Dear colleague,

A conversion gain taken as variance divided by mean is biased when the pixel response curves. For a weak quadratic curve and a mean of many electrons, the fractional bias is close to three times the fractional error of the mean response. Below I derive this, including the terms that the factor of three leaves out, and then show how two light levels let you remove most of the bias.

## Premises and conventions

Consider one pixel, exposed many times under constant light.

1. The number $N$ of electrons on the sense node at readout is Poisson distributed with mean $\mu$. Dark frames contain no charge, so $N=0$ in them.
2. The charge-to-output curve is static and quadratic:
$$f(N)=gN(1-aN).$$
Here $g$ is the output voltage per electron in the limit of small signal, and $a$ is a pure number, because $N$ is a count. Positive $a$ means a compressive response. The law is applied to every $N$ in the Poisson sums.
3. The recorded output is $U=U_0+f(N)+r$, with a constant offset $U_0$ and a read noise $r$ of zero mean and variance $s^2$, independent of $N$.

Dark frames give the mean $U_0$ and the variance $s^2$. Subtract both from the illuminated data. Since $r$ is independent of $N$, the covariance of $r$ and $f(N)$ vanishes, and what remains is
$$M=\langle f(N)\rangle,\qquad V=\operatorname{Var} f(N).$$
These contain shot noise alone. The mean-variance gain is defined as
$$K=\frac{V}{M}.$$
I use population moments throughout, so the bias below is a systematic one that more frames do not remove. "First order" means first order in $a$ at fixed $\mu$.

For $a=0$ we have $M=g\mu$ and $V=g^2\mu$, hence $K=g$. The bias is therefore measured against $g$.

## Poisson moments

The square of $f$ contains $N^4$, so four moments are needed. They follow from the factorial moments. For a positive integer $k$,
$$\langle N(N-1)\cdots(N-k+1)\rangle=\sum_{n=k}^{\infty}\frac{n!}{(n-k)!}\,\frac{e^{-\mu}\mu^n}{n!}
=\mu^k e^{-\mu}\sum_{j=0}^{\infty}\frac{\mu^j}{j!}=\mu^k,$$
where $j=n-k$. Write $N_{(k)}$ for the product on the left. Expanding the products gives
$$N^2=N_{(2)}+N,\qquad N^3=N_{(3)}+3N_{(2)}+N,$$
$$N^4=N_{(4)}+6N_{(3)}+7N_{(2)}+N.$$
Taking averages,
$$\langle N^2\rangle=\mu^2+\mu,\qquad \langle N^3\rangle=\mu^3+3\mu^2+\mu,$$
$$\langle N^4\rangle=\mu^4+6\mu^3+7\mu^2+\mu.$$

From these follow the three second-order quantities we need:
$$\operatorname{Var}N=\langle N^2\rangle-\mu^2=\mu,$$
$$\operatorname{Cov}(N,N^2)=\langle N^3\rangle-\mu\langle N^2\rangle=2\mu^2+\mu,$$
$$\operatorname{Var}N^2=\langle N^4\rangle-\langle N^2\rangle^2=4\mu^3+6\mu^2+\mu.$$
In the last line, $\langle N^2\rangle^2=\mu^4+2\mu^3+\mu^2$ was subtracted.

## Mean and variance of the output

The mean is
$$M=g\left(\langle N\rangle-a\langle N^2\rangle\right)=g\mu\left[1-a(\mu+1)\right].$$
The fractional error of the mean response, relative to the linear value $g\mu$, is thus $-a(\mu+1)$. The extra 1 beside $\mu$ arises because the curve acts on each fluctuating count, and $\langle N^2\rangle$ exceeds $\mu^2$ by $\mu$.

For the variance, use $\operatorname{Var}(X-aY)=\operatorname{Var}X-2a\operatorname{Cov}(X,Y)+a^2\operatorname{Var}Y$ with $X=N$ and $Y=N^2$:
$$V=g^2\mu\left[1-2a(2\mu+1)+a^2(4\mu^2+6\mu+1)\right].$$

## The bias

Divide the two results:
$$\frac{K}{g}=\frac{1-2a(2\mu+1)+a^2(4\mu^2+6\mu+1)}{1-a(\mu+1)}.$$
To first order, the reciprocal of the denominator is $1+a(\mu+1)$. The coefficient of $a$ in the quotient is therefore
$$-2(2\mu+1)+(\mu+1)=-(3\mu+1).$$

The remainder can be found in closed form. Multiply the trial value $1-a(3\mu+1)$ by the denominator:
$$[1-a(3\mu+1)][1-a(\mu+1)]=1-2a(2\mu+1)+a^2(3\mu^2+4\mu+1).$$
The numerator exceeds this product by $a^2(\mu^2+2\mu)$. Hence
$$\boxed{\frac{K}{g}=1-a(3\mu+1)+\frac{a^2\mu(\mu+2)}{1-a(\mu+1)}}$$
under the stated premises, for $a(\mu+1)\neq1$. When $a(\mu+1)<1$, so that the mean output is positive, the last term is positive for either sign of nonzero $a$. For a compressive pixel, the first-order formula then overstates the drop in $K$.

For $\mu\gg1$, the first-order part becomes
$$K\simeq g(1-3a\mu).$$
The ratio of the first-order bias of $K$ to the fractional error of the mean is
$$\frac{a(3\mu+1)}{a(\mu+1)}=3-\frac{2}{\mu+1},$$
which tends to 3 as $\mu$ grows.

## Where the three comes from

The tangent to the response at $N=\mu$ has slope $f'(\mu)=g(1-2a\mu)$. A small fluctuation of $N$ is multiplied by this slope, and its variance by the square of the slope:
$$[f'(\mu)]^2\mu=g^2\mu(1-4a\mu)+O(a^2).$$
This agrees with the first-order part of $V$ except for the term $-2a$ in the bracket, which is small beside $4a\mu$ when $\mu\gg1$. The variance thus loses a fraction $4a\mu$, while the mean loses a fraction $a\mu$. Their quotient loses the difference, $3a\mu$.

So $K$ is neither the tangent gain $f'(\mu)$ nor the chord gain $M/\mu$. To first order and for $\mu\gg1$, the three compare as follows.

| Gain | Value divided by $g$ |
|---|---|
| Chord, $M/\mu$ | $1-a\mu$ |
| Tangent, $f'(\mu)$ | $1-2a\mu$ |
| Variance over mean, $K$ | $1-3a\mu$ |

## If you take a slope instead of a ratio

Suppose you plot $V$ against $M$ and read the local slope at one light level. That is a different estimator. Differentiating the first-order expressions with respect to $\mu$ gives
$$\frac{dV}{d\mu}=g^2(1-8a\mu-2a),\qquad \frac{dM}{d\mu}=g(1-2a\mu-a),$$
and therefore
$$\frac{dV}{dM}=g(1-6a\mu-a)+O(a^2).$$
For $\mu\gg1$, its bias is twice that of the ratio $K$ at the same level. A quoted gain must therefore say which of the two was used.

## Effect on the electron count

If you convert the mean output to electrons with the biased gain, you obtain $N_{\rm est}=M/K=M^2/V$. To first order,
$$\frac{M^2}{V}=\mu\,\frac{1-2a(\mu+1)}{1-2a(2\mu+1)}=\mu(1+2a\mu)+O(a^2).$$
For a compressive pixel, the inferred count is too high at this order, although the mean output is too low. The gain in the denominator has fallen by more than the output in the numerator.

## Removing the first-order bias

The unknown $\mu$ can be eliminated in favour of the measured mean. Since $g\mu=M+O(a)$, we have $ag\mu=aM+O(a^2)$, and the first-order result becomes
$$K=g(1-a)-3aM+O(a^2).$$
Plot $K$ against $M$. To first order the points lie on a straight line with intercept $g(1-a)$ and slope $-3a$. With two levels, labelled 1 and 2, the intercept and the curvature estimate are
$$K_0=\frac{K_1M_2-K_2M_1}{M_2-M_1},\qquad a_{\rm est}=\frac{K_1-K_2}{3(M_2-M_1)}.$$
The intercept differs from $g$ by the fraction $a$ at first order, with no factor $\mu$ multiplying it.

## Numerical illustration: a high-gain pixel below 500 electrons

Take a model pixel with an assumed small-signal gain $g$ of 0.15 mV per electron and an assumed curvature $a$ of 10⁻⁴. The two mean signals are $\mu_1$ = 100 and $\mu_2$ = 400 electrons, both below the limit of 500. The closed formulas for $M$ and $V$ give:

| Quantity | Level 1 | Level 2 |
|---|---|---|
| Mean signal $\mu$ (electrons) | 100 | 400 |
| Mean output $M$ (mV) | 14.85 | 57.59 |
| Variance $V$ (mV²) | 2.160 | 7.616 |
| Gain $K=V/M$ (mV per electron) | 0.1455 | 0.1322 |
| Shortfall of mean response (%) | 1.01 | 4.01 |
| Shortfall of $K$ from $g$ (%) | 3.00 | 11.8 |

At level 2, the first-order formula $a(3\mu+1)$ predicts a shortfall of 12.01 %. The positive remainder takes back 0.168 percentage points, which yields the tabulated value. Dividing the mean output by the biased gain gives 435.5 electrons instead of the true 400.

Compared with the chord gain $M/\mu$, the gain $K$ falls short of $g$ by nearly three times as much over most of the range, and the tangent gain $f'(\mu)$ lies between the two. The plot shows the three shortfalls, without the first-order approximation, against the mean signal up to 500 electrons, with the curvature held at $a$ = 10⁻⁴.

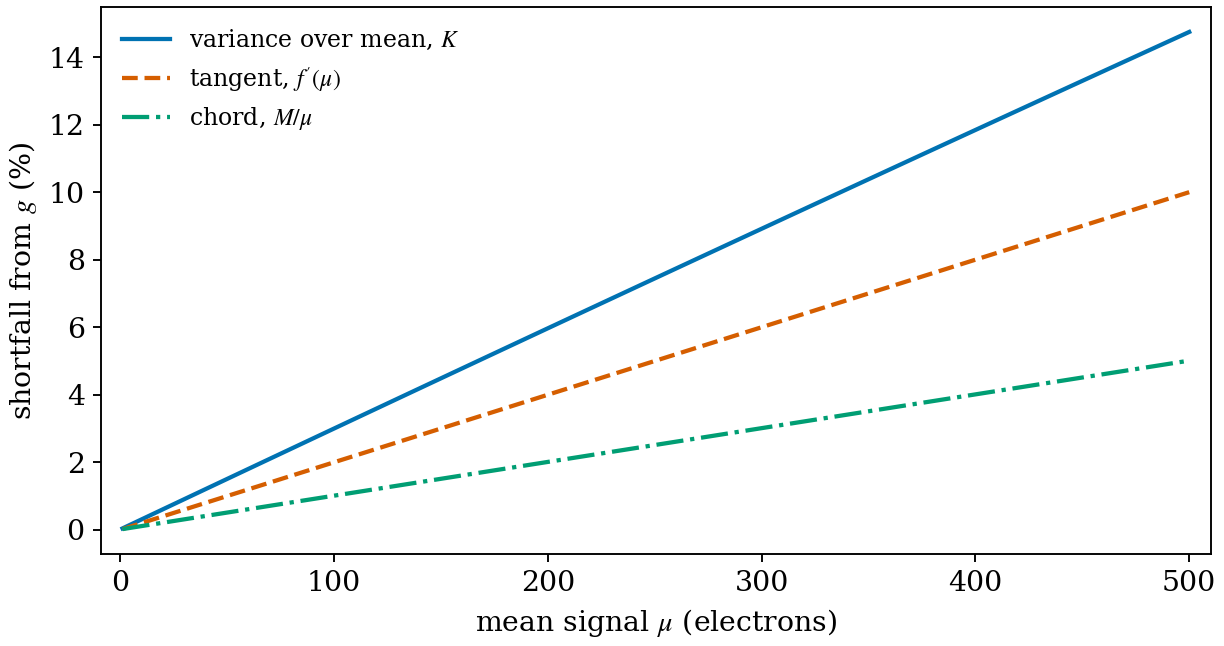

Now use the two-level line. Its intercept is $K_0$ = 0.1501 mV per electron, which differs from $g$ by 0.072 %. The slope gives $a_{\rm est}$ = 1.03 × 10⁻⁴, against the assumed 10⁻⁴. In this model pixel, the extrapolation reduces the gain error of level 2 by more than a factor of 100.